# Glaser's bell-shaped lens: half width and full width

## Task and conventions

An electron-beam objective has the axial field

$$B(z)=\frac{B_0}{1+(z/a)^2}.$$

**Given:** accelerating voltage $V=$ 50 kV, excitation $k^2=1$, full width of $B(z)$ at half maximum $D=$ 6 mm.

**Wanted:** asymptotic focal length $f$ and peak field $B_0$.

Conventions:

- $e>0$ is the elementary charge, $m$ the electron rest mass, $c$ the speed of light.
- The lens is purely magnetic, so the momentum $p$ is constant. Energy conservation gives $p^2=2emV^*$ with
$$V^*=V\left(1+\frac{eV}{2mc^2}\right).$$
Here $V^*=$ 52.4 kV.
- $r$ is a transverse Cartesian coordinate in the frame that turns with the Larmor rotation. A prime means $d/dz$. The paraxial ray equation is
$$r''+\left(\frac{eB}{2p}\right)^2 r=r''+\frac{eB^2}{8mV^*}\,r=0.$$
- The excitation is
$$k^2=\frac{eB_0^2a^2}{8mV^*},\qquad w=\sqrt{1+k^2}.$$
- A ray enters parallel to the axis at height $r_0$, from $z=-\infty$. The asymptotic focal length is $f=-r_0/r'(+\infty)$, positive when the outgoing slope is opposite in sign to $r_0$.

## Wrong attempt

**This attempt is wrong. Its answer must not be used.**

1. The width of the bell is $D$, so set $a=D=$ 6 mm.
2. With $k^2=1$, $w=\sqrt2$.
3. The parallel ray leaves with slope $r'(+\infty)=r_0\sin(\pi w)/(wa)$, as derived below. Hence
$$f_{\text{wrong}}=-\frac{wD}{\sin(\pi w)}=-\frac{\sqrt2\,D}{\sin(\pi\sqrt2)}.$$
This gives $f_{\text{wrong}}=$ 8.80 mm.
4. The definition of $k^2$ gives
$$B_{0,\text{wrong}}=\frac{k}{D}\sqrt{\frac{8mV^*}{e}}.$$
This gives $B_{0,\text{wrong}}=$ 0.257 T.

**Wrong answer:** $f=$ 8.80 mm, $B_0=$ 0.257 T.

## Symptom

Put the attempt's own $a=D$ back into the field and evaluate it at $z=D/2$:

$$\frac{B(D/2)}{B_0}=\frac{1}{1+(1/2)^2}=\frac45.$$

A full width $D$ at half maximum requires $1/2$ at this point. The attempted field falls to one half at $z=\pm D$, so its full width is $2D$. It is not the field that was given.

## Faulty line

Line 1, $a=D$. The half-maximum condition is

$$\frac{1}{1+(z/a)^2}=\frac12\quad\Longrightarrow\quad z=\pm a.$$

The two points are $2a$ apart. Therefore

$$D=2a,\qquad a=\frac D2.$$

The length $a$ is the half width at half maximum. Line 2 does not involve $a$ and is correct. Lines 3 and 4 apply correct relations to a wrong length.

The relative field $B(z)/B_0$ is plotted against $z$ for the correct $a=D/2$ and the wrong $a=D$, with $D=$ 6 mm held fixed. At $z=\pm D/2$ the correct curve crosses the half maximum, while the wrong one is still at $4/5$ and reaches one half only at $z=\pm D$.

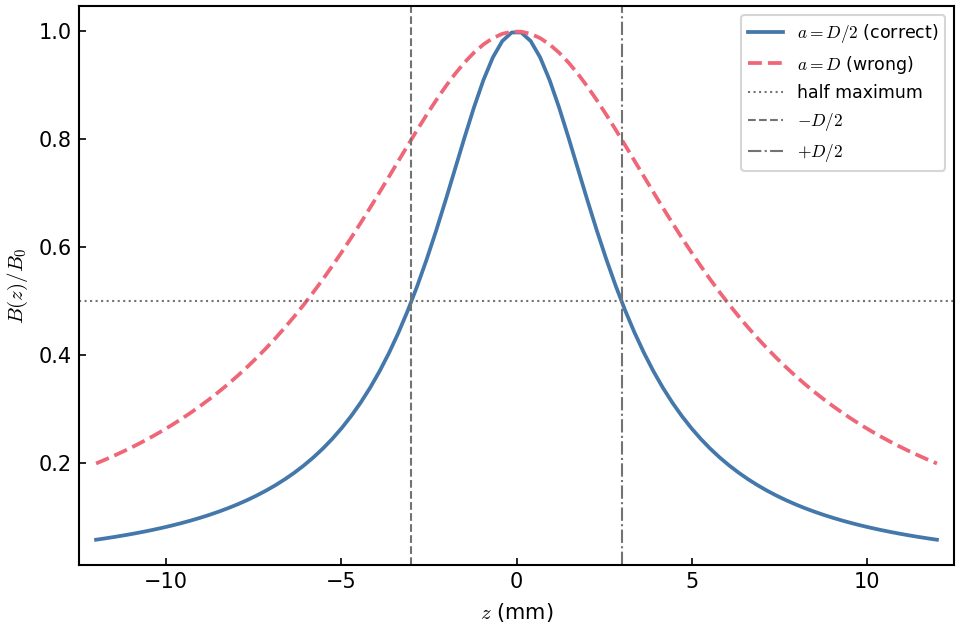

## Mended derivation

**Step 1: new variable.** Set $z=-a\cot\psi$. The angle $\psi$ runs from $0$ at $z=-\infty$ to $\pi$ at $z=+\infty$. Then

$$1+\frac{z^2}{a^2}=\frac1{\sin^2\psi},\qquad \frac{d}{dz}=\frac{\sin^2\psi}{a}\frac{d}{d\psi}.$$

The ray equation becomes

$$r''+\frac{k^2}{a^2}\sin^4\psi\;r=0.$$

**Step 2: remove the variable coefficient.** Write $r=u(\psi)/\sin\psi$, with dots for $d/d\psi$:

$$r'=\frac{\dot u\sin\psi-u\cos\psi}{a},\qquad r''=\frac{\sin^3\psi}{a^2}(\ddot u+u).$$

Insert both $r$ and $r''$ and divide by $\sin^3\psi/a^2$:

$$\ddot u+(1+k^2)u=\ddot u+w^2u=0.$$

The general solution is

$$r=\frac{A\sin(w\psi)+C\cos(w\psi)}{\sin\psi}.$$

**Step 3: incoming parallel ray.** Finite $r$ at $\psi\to0$ requires $C=0$. The limit is then $r\to Aw$, so $A=r_0/w$:

$$r=r_0\,\frac{\sin(w\psi)}{w\sin\psi}.$$

Its slope is

$$r'=\frac{r_0}{wa}\left[w\cos(w\psi)\sin\psi-\sin(w\psi)\cos\psi\right].$$

This vanishes at $\psi=0$, as the parallel ray requires.

**Step 4: outgoing slope.** At $\psi=\pi$, $\sin\psi=0$ and $\cos\psi=-1$:

$$r'(+\infty)=\frac{r_0\sin(\pi w)}{wa}.$$

Hence, for non-integer $w$,

$$\boxed{f=-\frac{wa}{\sin(\pi w)}}$$

**Step 5: check by integration.** Integrate the ray equation once over all $z$, with $dz=a\,d\psi/\sin^2\psi$:

$$\frac1f=\frac{k^2}{wa}\int_0^\pi\sin\psi\,\sin(w\psi)\,d\psi
=-\frac{k^2}{wa}\,\frac{\sin(\pi w)}{w^2-1}.$$

Since $w^2-1=k^2$, this reproduces the boxed result.

**Step 6: weak lens.** For $k\to0$, $w=1+k^2/2+O(k^4)$ and $\sin(\pi w)=-\pi k^2/2+O(k^4)$. Thus

$$k^2f\to\frac{2a}{\pi},\qquad f\sim\frac{2a}{\pi k^2}.$$

**Step 7: numbers.** With $a=D/2=$ 3 mm and $w=\sqrt2$:

$$f=-\frac{\sqrt2\,a}{\sin(\pi\sqrt2)},\qquad B_0=\frac{k}{a}\sqrt{\frac{8mV^*}{e}}.$$

**Correct answer:** $f=$ 4.40 mm, $B_0=$ 0.515 T.

## Size of the error

At fixed $k^2$, $f\propto a$ and $B_0\propto1/a$. Doubling $a$ doubles $f$ and halves $B_0$.

| Quantity | Wrong | Correct | Wrong/correct |
|---|---:|---:|---:|
| $a$ (mm) | 6 | 3 | 2.0 |
| $f$ (mm) | 8.80 | 4.40 | 2.0 |
| $B_0$ (T) | 0.257 | 0.515 | 0.50 |

The focal length is too long by 4.40 mm.

**The same slip with $B_0$ given instead of $k^2$.** Keep $D$, $V$ and the correct $B_0$. Now $a=D$ enters $k^2$ as well:

$$k^2_{\text{wrong}}=4,\qquad w_{\text{wrong}}=\sqrt5,\qquad f_{\text{wrong}}=-\frac{\sqrt5\,D}{\sin(\pi\sqrt5)}.$$

This wrong value is −19.9 mm. The focal length has the wrong sign, and so has the predicted outgoing slope.